\section*{From five quantities to one variable}

\textbf{Student:} A memory cell that switches at random can supply bits, but the odds depend on the pulse length, the voltage and the parameters of the cell. How can one coefficient describe their sensitivity to a voltage error?

\textbf{Lecturer:} Start from the premises. We take a model cell for the set transition of an HfO$_2$ resistive memory. It is reset to the same high-resistance state before each trial and then receives a rectangular pulse of length $t$, with a voltage $V$ across the cell. Switching is the first event of a Poisson process with mean time
\begin{equation}
\tau(V)=\tau_0\,e^{-V/V_0},
\label{eq:tau}
\end{equation}
where $\tau_0$ and $V_0$ are positive constants. We take this law to hold at every voltage considered. The bit is 1 if the cell has set by the end of the pulse and 0 otherwise. The probability $S$ of not having switched obeys $dS/dt=-S/\tau$ with $S(0)=1$, so the probability of a 1 is
\begin{equation}
P=1-e^{-u},\qquad u=\frac{t}{\tau(V)}.
\label{eq:P}
\end{equation}
We define the bias as $b=P-1/2$. For numbers we use an assumed $V_0=0.05$~V, a voltage error $\delta V=5$~mV, and $m=3$ bits combined into each output bit. All numerical results are those of this model.

\textbf{Student:} Write $V=V_*+\delta V$, with $V_*$ the nominal voltage. Then $t$, $\tau_0$, $V_*$, $\delta V$ and $V_0$ are five quantities with two independent dimensions, time and voltage. Buckingham's theorem leaves three groups: $t/\tau_0$, $V_*/V_0$ and $\delta V/V_0$. How do you get down to one?

\textbf{Lecturer:} By \eqref{eq:tau}, the three groups enter $P$ through the single product $u=(t/\tau_0)\,e^{V_*/V_0}e^{\delta V/V_0}$. Equal odds at $\delta V=0$ require $e^{-u}=1/2$, which fixes the pulse length at $t_*=\tau(V_*)\ln 2$. With the abbreviation $L=\ln 2$ we then have $u=Le^x$ and
\begin{equation}
b(x)=\frac12-\exp(-Le^{x}),\qquad x=\frac{\delta V}{V_0}.
\label{eq:b}
\end{equation}

\textbf{Student:} Would a shorter pulse not give the error less time to act?

\textbf{Lecturer:} Keeping equal odds forces $V_*=V_0\ln(L\tau_0/t_*)$. A tenfold shorter pulse raises $V_*$ by $V_0\ln 10=115$~mV and leaves \eqref{eq:b} unchanged. At fixed $\delta V$, the bias is therefore the same for small and large $t_*$, and for small and large $\tau_0$. A mistimed pulse does matter: $t=t_*(1+\epsilon)$ multiplies $u$ by $1+\epsilon$, so $x$ becomes $\delta V/V_0+\ln(1+\epsilon)$. Our $x=0.100$ is equivalent to a pulse that is too long by $10.5$ percent. From here on we set $\epsilon=0$, and small $\delta V$ and large $V_0$ are one and the same limit.

\section*{Small voltage errors}

\textbf{Student:} Dimensional analysis cannot give the slope of $b(x)$. What is it, and what corrects it?

\textbf{Lecturer:} Since $du/dx=u$, each derivative with respect to $x$ acts on \eqref{eq:P} as $u\,d/du$:
\begin{equation}
P'=ue^{-u},\qquad P''=u(1-u)e^{-u},\qquad P'''=u(1-3u+u^2)e^{-u}.
\label{eq:derivs}
\end{equation}
At $x=0$ we have $u=L$ and $e^{-u}=1/2$, so Taylor's theorem gives
\begin{equation}
b=\frac{L}{2}\,x\left[1+a_1x+a_2x^2+O(x^3)\right],\qquad
a_1=\frac{1-L}{2},\qquad a_2=\frac{1-3L+L^2}{6},
\label{eq:series}
\end{equation}
with $a_1=0.153$ and $a_2=-0.0998$. The leading term is the linear law
\begin{equation}
b_{\mathrm{lin}}=\frac{\ln 2}{2}\,\frac{\delta V}{V_0},
\label{eq:lin}
\end{equation}
whose slope in our model is $6.93$~V$^{-1}$. At our error it gives $0.034657$. Including $a_1$ gives $0.035189$, including $a_2$ as well gives $0.035154$, and the closed form \eqref{eq:b} gives $0.035153$.

\textbf{Student:} A positive $a_1$ means that the curve steepens as the voltage rises through $V_*$. Could the linear law underestimate the bias by a large factor further out?

\textbf{Lecturer:} No. By \eqref{eq:derivs}, the slope $P'$ rises for $u<1$ and falls for $u>1$, so its maximum is $1/e$. The mean value theorem then gives $|b|\le|x|/e$ for every $x$. The ratio $b/b_{\mathrm{lin}}$ cannot exceed $2/(eL)=1.061$.

\section*{Large voltage errors}

\textbf{Student:} It can overestimate, though, because $b_{\mathrm{lin}}$ is unbounded while $|b|<1/2$.

\textbf{Lecturer:} That locates the crossover to saturation. We define it by $|b_{\mathrm{lin}}|=1/2$, which gives $|x|=1/L=1.44$, or $|\delta V|=72.1$~mV. Beyond it the small quantity is the probability of the rarer outcome, $q=1/2-|b|$. For negative $x$ that outcome is switching, and we expand $1-e^{-u}$ in small $u$. For positive $x$ it is failure to switch, with probability $e^{-u}$. Thus
\begin{equation}
q=
\begin{cases}
Le^{x}\left[1-\dfrac{L}{2}e^{x}+O(e^{2x})\right], & x\to-\infty,\\[2ex]
\exp(-Le^{x}), & x>0.
\end{cases}
\label{eq:tails}
\end{equation}

\textbf{Student:} Then the two signs of the error, which the linear law treats alike, are not equivalent.

\textbf{Lecturer:} One tail is exponential and the other doubly exponential. Solving \eqref{eq:b} for $q=0.01$ gives $\delta V=94.7$~mV on the positive side and $\delta V=-212$~mV on the negative side. Both tails vanish as $V_0\to0$ at fixed nonzero $\delta V$. In that limit $b$ tends to $\pm1/2$ with the sign of $\delta V$, and the cell becomes a deterministic threshold switch. In the opposite limit, $V_0\to\infty$, the bias falls as $1/V_0$ by \eqref{eq:lin}.

How far does the linear law hold, and how does the bias saturate beyond it? The plot compares the full bias \eqref{eq:b} with the linear law \eqref{eq:lin} as functions of $\delta V$ at fixed $V_0=0.05$~V, with the crossovers marked at $|\delta V|=72.1$~mV. The curves agree near $\delta V=0$, but the linear law passes through $\pm1/2$ at the crossovers, while the full bias levels off, quickly toward $1/2$ for positive errors and more slowly toward $-1/2$ for negative ones.

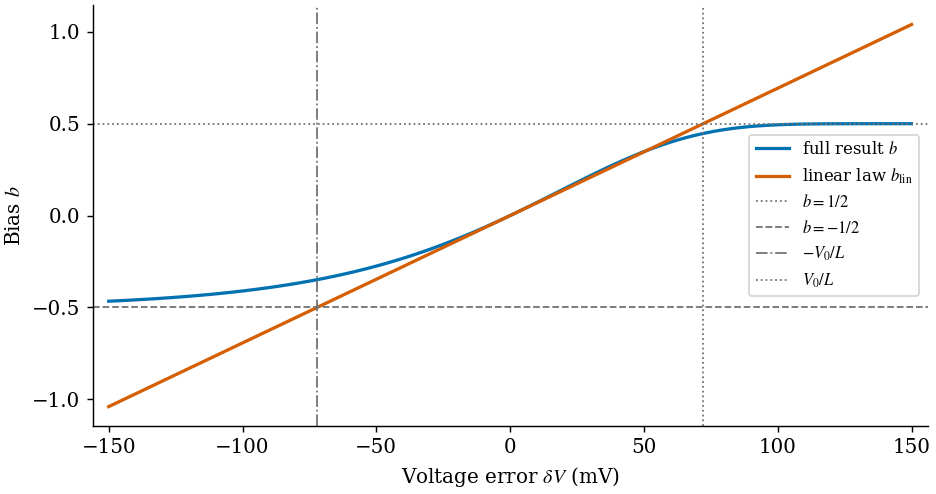

\section*{Few bits and many bits}

\textbf{Student:} Now you combine $m$ bits by exclusive-or. If they all lean the same way, why should the output lean less?

\textbf{Lecturer:} Take the bits to be independent, each with bias $b$. Assign the sign $+1$ to a 0 and the sign $-1$ to a 1, so that each sign has mean $1-2P=-2b$. The exclusive-or is 1 when the number of ones is odd, so its sign is the product of the $m$ signs. For independent variables the mean of a product is the product of the means. The output bias $b_m$ therefore satisfies $-2b_m=(-2b)^m$, or
\begin{equation}
b_m=(-2)^{m-1}b^m,\qquad |b_m|=2^{m-1}|b|^m.
\label{eq:xor}
\end{equation}
Each added bit multiplies the magnitude by $|2b|<1$, at the cost of one more trial per output. For odd $m$ the output bias has the sign of $b$, and for even $m$ it is negative for either sign of the error. In our setting $b_3=1.74 \times 10^{-4}$, which is smaller than $b$ by a factor of $202$.

\textbf{Student:} Our $x$ is small. May I insert the linear law in \eqref{eq:xor} and take $m$ as large as I like?

\textbf{Lecturer:} The relative error compounds. Take the logarithm of the bracket in \eqref{eq:series}, expand it and multiply by $m$:
\begin{equation}
|b_m|=\frac12\,(L|x|)^m
\exp\left\{m\left[a_1x+\left(a_2-\frac{a_1^2}{2}\right)x^2+O(x^3)\right]\right\}.
\label{eq:power}
\end{equation}
The prefactor is a power law in $\delta V/V_0$, and its leading relative correction is $ma_1x$. The power law thus needs $ma_1|x|\ll1$ as well as $|x|\ll1$. For three bits it gives $1.67 \times 10^{-4}$. The full value is higher by $4.35$ percent, compared with $4.60$ percent from the leading correction. The two values differ by a factor $e$ at
\begin{equation}
m_\times=\frac{1}{|\ln(b/b_{\mathrm{lin}})|}\simeq\frac{1}{a_1|x|}.
\end{equation}
Here $m_\times=70.5$, and the small-$x$ estimate is $65.2$.

\textbf{Student:} And if the cell is saturated? Then $|2b|$ is close to 1 and each added bit achieves little.

\textbf{Lecturer:} Write \eqref{eq:xor} as a decay in $m$, valid for any nonzero $x$:
\begin{equation}
|b_m|=\frac12\,e^{-m/m_0},\qquad m_0=-\frac{1}{\ln|2b|}.
\label{eq:decay}
\end{equation}
For small errors, \eqref{eq:power} gives $m_0$. In saturation we use $|2b|=1-2q$ and $-\ln(1-2q)=2q+2q^2+O(q^3)$. The two limits are
\begin{equation}
\begin{aligned}
\frac{1}{m_0}&=\ln\frac{1}{L|x|}-a_1x+O(x^2), && x\to0,\\
m_0&=\frac{1}{2q}-\frac12+O(q), && q\to0.
\end{aligned}
\end{equation}
For $mq\ll1$ the binomial theorem gives $|b_m|=1/2-mq+m(m-1)q^2-\dots$, so the bias at first falls linearly with $m$. The crossover to strong suppression lies at $m\simeq m_0$, where the expected number $mq$ of rare outcomes among the inputs is about $1/2$. By \eqref{eq:tails}, $m_0$ grows as $e^{|x|}/(2L)$ for large negative errors and as $\frac12\exp(Le^x)$ for large positive ones. Equations \eqref{eq:b}, \eqref{eq:xor} and \eqref{eq:decay} give the following values across these regimes.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$\delta V$ (mV) & $b$ & $b/b_{\mathrm{lin}}$ & $b_3$ & $m_0$\\
\hline
$-100$ & $-0.410$ & $0.592$ & $-0.277$ & $5.07$\\
$-50$ & $-0.275$ & $0.793$ & $-0.0831$ & $1.67$\\
$-5$ & $-0.0341$ & $0.984$ & $-1.59 \times 10^{-4}$ & $0.372$\\
$5$ & $0.0352$ & $1.014$ & $1.74 \times 10^{-4}$ & $0.377$\\
$50$ & $0.348$ & $1.004$ & $0.169$ & $2.76$\\
$100$ & $0.494$ & $0.713$ & $0.482$ & $83.3$\\
\hline
\end{tabular}
\end{center}

\section*{The voltage window}

\textbf{Student:} Suppose I demand $|b_m|\le\beta$, with $\beta=1 \times 10^{-6}$. Three bits fail that test at our error. Should I add bits or improve the voltage?

\textbf{Lecturer:} Either meets the demand. For $0<\beta<1/2$ define $\Lambda=\ln[1/(2\beta)]$, here $13.1$. By \eqref{eq:decay} you need $m\ge\Lambda m_0=4.94$, so $5$ bits suffice. At fixed $m$, the demand reads $|2b|\le y$ with $y=e^{-\Lambda/m}$. Since $b$ increases with $x$, inverting \eqref{eq:b} gives a window $x_-\le x\le x_+$ with
\begin{equation}
x_\pm=\ln\left[1-\frac{\ln(1\mp y)}{L}\right].
\label{eq:window}
\end{equation}
For $m\ll\Lambda$, $y$ is small, and expanding both logarithms gives
\begin{equation}
x_\pm=\pm\frac{y}{L}-a_1\frac{y^2}{L^2}+O(y^3).
\end{equation}
The width scales as $\beta^{1/m}$, and the correction shifts the centre toward negative errors. For three bits $y=0.0126$, the leading half-width is $0.909$~mV, and \eqref{eq:window} allows errors from $-0.911$ to $0.906$~mV.

\textbf{Student:} Does the window keep widening as quickly when I add more bits?

\textbf{Lecturer:} The small-$y$ regime ends at $m\simeq\Lambda$, where $y=1/e$ and the window runs from $-30.1$ to $25.4$~mV. For $m\gg\Lambda$ the small parameter is $z=\Lambda/m$. At both edges $q=(1-e^{-z})/2$, with $u=-\ln q$ at the upper edge and $u=-\ln(1-q)$ at the lower. Expansion in $z$ gives
\begin{equation}
Le^{x_+}=\ln\frac{2}{z}+\frac{z}{2}+O(z^2),\qquad
Le^{x_-}=\frac{z}{2}-\frac{z^2}{8}+O(z^4).
\end{equation}
The window grows without bound, but its lower edge moves as $-\ln m$ and its upper edge as $\ln\ln m$. With $1000$ bits per output it extends from $-233$ to $99.1$~mV.

\section*{A shared fluctuation}

\textbf{Student:} Three cells on one driver line share their voltage error. Does that not violate the independence behind \eqref{eq:xor}?

\textbf{Lecturer:} A fixed shared error sets the same $b$ for three Poisson processes, which we take to be independent at a given voltage, so \eqref{eq:xor} holds. A fluctuating shared error correlates the bits. Let the reduced error be a Gaussian variable $\xi$, constant during each pulse, with mean $x$ and standard deviation $s=\sigma/V_0$. Here $\sigma$ is the standard deviation of the voltage, and angle brackets denote the average over $\xi$.

If each bit has its own independent draw of $\xi$, the bits stay independent and $b_3=4\langle b\rangle^3$. By \eqref{eq:series}, $\langle b\rangle=(L/2)[x+a_1(x^2+s^2)]$ through second order in $x$ and $s$. If the three bits share one draw, we must apply \eqref{eq:xor} first and average afterwards, which gives $b_3=4\langle b^3\rangle$. Cubing \eqref{eq:series} yields $b^3=(L/2)^3[\xi^3+3a_1\xi^4+O(\xi^5)]$. With the third and fourth Gaussian moments,
\begin{equation}
b_3^{\mathrm{shared}}=\frac{L^3}{2}\left[x^3+3xs^2+3a_1\left(x^4+6x^2s^2+3s^4\right)\right]
\label{eq:shared}
\end{equation}
through fourth order in $x$ and $s$.

\textbf{Student:} Then reducing the mean error need not buy me the cubic improvement that \eqref{eq:power} promised.

\textbf{Lecturer:} For $|x|\ll1$ and $s\ll1$, equation \eqref{eq:shared} has three regimes. For $s\ll|x|$ the cubic law holds, and the noise adds the relative correction $3s^2/x^2$. That correction reaches 1 at $s=|x|/\sqrt3$, which for our error is $\sigma=2.89$~mV. For smaller $|x|$ the term $3xs^2$ leads, and the output bias is linear in the mean error. Below a second crossover at $|x|=3a_1s^2$, the bias approaches its value at zero mean error, $\frac92a_1L^3s^4$, which comes from the curvature of $b(x)$.

For an assumed $\sigma=5$~mV and our mean error, numerical integration of \eqref{eq:b} over the Gaussian gives $b_3=1.80 \times 10^{-4}$ with separate draws. With a shared draw it gives $7.30 \times 10^{-4}$, compared with $7.43 \times 10^{-4}$ from \eqref{eq:shared}. Sharing the fluctuation thus raises the output bias by a factor of $4.05$, for which the leading-order result is $1+3s^2/x^2=4$.